Margin comments on self-heating and negative output conductance in a saturated transistor

Comment 1, beside the line "The isothermal saturated current is I₀."

Two different experiments are implied in this line, and the symbols must keep them apart. Let V > 0 be the drain-source voltage, I > 0 the current entering the drain, and T₀ the fixed temperature of the base on which the device is mounted. The gate-source voltage is held constant throughout, and the gate carries no current. Then I₀ is the drain current that flows when the channel itself is held at T₀. Saturation is taken in its ideal form: for every V above an onset voltage Vₖ, I₀ does not depend on V. At constant channel temperature the output conductance is therefore zero. For this ideal channel, any slope of the steady curve comes from the change of temperature along it.

Comment 2, beside the line "The current falls linearly with temperature."

The line stands for the premise

I = I₀(1 − aΔT), a > 0,

where ΔT is the rise of the channel temperature above T₀. The coefficient a has the unit 1/K and is referred to the current at T₀. It is a constant, independent of V and ΔT. One temperature represents the whole channel. Since a current of the assumed direction is wanted, the law is used for ΔT < 1/a.

Comment 3, beside the line "The temperature rise is ΔT = RIV."

R is the thermal resistance from channel to base, in K/W; it is a constant. The product IV is the electrical power P entering the device, because the gate carries no current. In a steady state the stored energy does not change, so with heat as the sole outlet all of P leaves as heat. Hence ΔT = RP = RIV.

The current in this formula is the actual current I. If I₀ is put there instead, the result is I₀(1 − u), with the dimensionless number

u = aRI₀V.

That replacement computes the heat from a current which the heated channel no longer carries. Comment 4 gives the consistent value.

Comment 4, beside the line "Hence I = I₀/(1 + aRI₀V)."

Current and temperature determine each other, so the two premises are solved together. Inserting the second in the first gives

I = I₀ − aRI₀V I.

Collecting the terms in I gives

I(1 + aRI₀V) = I₀.

The bracket is positive, so there is one solution and no other:

I = I₀/(1 + u).

It obeys 0 < I < I₀. The temperature rise follows as

ΔT = (1 − I/I₀)/a = (1/a) u/(1 + u),

which is below 1/a, as Comment 2 requires. The inconsistent estimate I₀(1 − u) lies below the solution, because (1 − u)(1 + u) = 1 − u² < 1. At u = 1 the estimate vanishes, while the solution is I₀/2.

Comment 5, beside the line "Differentiation gives dI/dV = −aRI²."

The derivative is taken along the sequence of steady states: V changes slightly, the channel settles at its new temperature, and then the current is read. Differentials show where each factor comes from. The first premise gives

dI = −aI₀ d(ΔT),

and the second gives

d(ΔT) = R(I dV + V dI).

The term V dI is the feedback: a falling current reduces the heating. Combining the two equations,

(1 + aRI₀V) dI = −aRI₀I dV.

Division by the bracket, with I₀/(1 + u) = I, yields

dI/dV = −aRI².

The square contains the actual current twice. One factor I is the extra power per volt at fixed current. The other is I₀ reduced by the feedback. Omitting the feedback would leave −aRI₀I, which is too large in magnitude by the factor 1 + u. The units agree: aR has the unit 1/W, and A²/W = A/V.

Comment 6, beside the line "The output curve falls towards the voltage axis and flattens."

The reciprocal of the solution removes the bend:

1/I = 1/I₀ + aRV.

Plotted against V, the reciprocal current is a straight line of slope aR. Its intercept at V = 0 is 1/I₀. This intercept is an extrapolation, since V = 0 lies outside saturation.

The same form settles which current may be called I₀. At the onset Vₖ the device is already heated, and its steady current there is Iₖ = I₀/(1 + aRI₀Vₖ), which is smaller than I₀. Subtracting the reciprocal equations at V and Vₖ gives

1/I − 1/Iₖ = aR(V − Vₖ).

Multiplying by IIₖ and dividing by V − Vₖ gives the slope of the chord between the two points:

(I − Iₖ)/(V − Vₖ) = −aRIIₖ.

Its magnitude is the geometric mean of the magnitudes aRI² and aRIₖ² at the ends.

Comment 7, beside the line "The dissipated power tends to 1/(aR)."

From the solution,

P = IV = I₀V/(1 + aRI₀V) = (1/(aR)) u/(1 + u).

For fixed I₀ and V → ∞, u grows without bound and u/(1 + u) → 1. Thus P → 1/(aR) from below, whatever the value of I₀. Curves for different gate voltages, if they share a and R, approach the same hyperbola I = 1/(aRV).

A falling current does not imply a falling power. With the result of Comment 5,

dP/dV = I + V dI/dV = I(1 − aRIV) = I(1 − aΔT) = I²/I₀ > 0.

The current falls more slowly than 1/V, and the power rises towards its ceiling.

Comment 8, on what the ceiling rests on

At the ceiling ΔT = RP = 1/a, the point where the linear law sets the current to zero. The ceiling thus uses the linear law over its full span. To see that a falling current alone does not suffice, replace the law by

I = I₀/(1 + aΔT),

which has the same initial slope −aI₀ in ΔT. Together with ΔT = RIV it gives

ΔT(1 + aΔT) = RI₀V.

The positive root is

ΔT = (√(1 + 4u) − 1)/(2a),

and the current is

I = 2I₀/(1 + √(1 + 4u)).

The current still falls with V, so the output conductance is still negative. But ΔT, and with it P = ΔT/R, grows without bound. The sign of the conductance survives this change of law; the power ceiling does not.

Comment 9, on a channel whose isothermal current is not flat

Let the current at channel temperature T₀ be G(V) > 0, with derivative G′, in place of the constant I₀. Keep a and R as before. The algebra of Comment 4 holds at each V, so

1/I = 1/G + aRV.

Differentiation gives

−(1/I²) dI/dV = −G′/G² + aR,

and therefore

dI/dV = I²(G′/G² − aR).

The measured steady slope is negative if G′ < aRG², zero if the two sides are equal, and positive if G′ is larger. For G′ = 0 the result of Comment 5 returns.

Comment 10, on the word "steady"

A steady state must also be reached. Give the channel one heat capacity C and set τ = RC. Let the current follow V and ΔT without delay, and leave out electrical capacitances. The heat balance C d(ΔT)/dt = IV − ΔT/R, multiplied by R, becomes at constant V

τ d(ΔT)/dt = RI₀V − (1 + u)ΔT.

For a channel that starts at T₀ the solution is

ΔT(t) = [RI₀V/(1 + u)] [1 − exp(−t/τ′)], τ′ = τ/(1 + u) = τI/I₀.

The current starts at I₀ and decays to I. At fixed voltage the steady state is therefore stable, although its conductance is negative.

A resistor r in series with the drain changes this conclusion. With a constant supply V_B the drain voltage is V = V_B − rI, and the right side of the heat balance is

F = −ΔT + RI(V_B − rI), with I = I₀(1 − aΔT).

Its derivative with respect to ΔT is

dF/d(ΔT) = −1 − aRI₀(V_B − 2rI) = −1 − aRI₀(V − rI).

Using 1 + u = I₀/I, this becomes

dF/d(ΔT) = −(I₀/I)(1 − aRI²r).

A small deviation decays if r < 1/(aRI²) and grows if r > 1/(aRI²). The threshold is the reciprocal of the magnitude of dI/dV. This holds while the transistor remains saturated.

Comment 11, beside the line "The small-signal output conductance is −aRI²."

This is the value at zero frequency. Let small deviations vary as exp(jωt), with j² = −1, about a steady state. The linearised equations are

(1 + jωτ) δT = R(I δV + V δI),
δI = −aI₀ δT.

Eliminating δT gives

(1 + u + jωτ) δI = −aRI₀I δV.

Division by 1 + u = I₀/I gives the output admittance

y = δI/δV = −aRI²/(1 + jωτ′).

Its real part is −aRI²/(1 + ω²τ′²). It is half the static value at ωτ′ = 1 and tends to zero for ω → ∞. The fast limit recovers the isothermal conductance of Comment 1, because the temperature no longer follows the signal.

Comment 12, a numerical illustration: a model AlGaN/GaN high-electron-mobility transistor on silicon carbide

The base is at T₀ = 300 K and the drain-source voltage is 20 V. The device is described by assumed parameters: an isothermal saturated current I₀ = 80 mA, a temperature coefficient a = 0.002 1/K, a total thermal resistance R = 100 K/W through the nitride layers, the substrate and the mount, an onset of saturation Vₖ = 5 V, and a thermal time constant τ = 10 µs. The results are those of this model.

The feedback number is u = aRI₀V = 0.320. It gives

I = I₀/(1 + u) = 60.6 mA,
P = IV = 1.21 W,
ΔT = RP = 121 K.

The channel is at 421 K. The linear law returns the same current from this ΔT, which closes the loop. The output conductance is

dI/dV = −aRI² = −0.735 mA/V.

Using I₀² in place of I² would give −1.28 mA/V, larger in magnitude by the factor (1 + u)² = 1.74.

At the onset voltage the steady current is Iₖ = 74.1 mA, already below I₀. The chord from there to the operating point has the slope −0.898 mA/V.

The power ceiling of the model is 1/(aR) = 5 W, and the operating point uses the fraction 0.242 of it. By Comment 9, an isothermal slope G′ above 1.28 mA/V, with G still equal to I₀ at this voltage, would turn the steady conductance positive.

Does the dissipated power level off as the drain voltage rises? The plot shows P against V in saturation for the linear law and for the law I = I₀/(1 + aΔT) of Comment 8, with I₀ = 80 mA, a = 0.002 1/K and R = 100 K/W held fixed. Under the linear law the power bends over below the ceiling 1/(aR), while under the other law it crosses that level at 125 V and keeps rising.

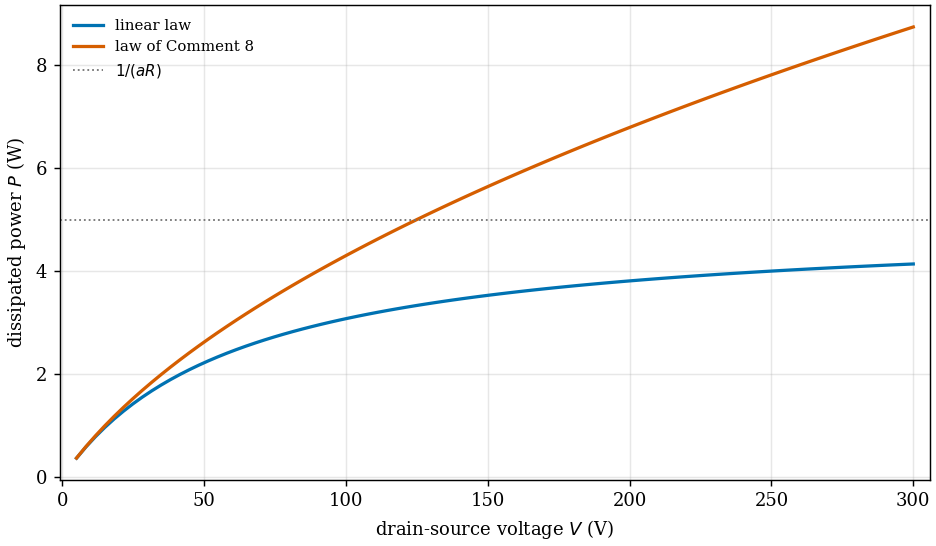

The response time at fixed voltage is τ′ = 7.58 µs. The real part of y falls to half its static value at the frequency 1/(2πτ′) = 21.0 kHz. With a series resistor, this operating point is thermally stable for r below 1360 Ω.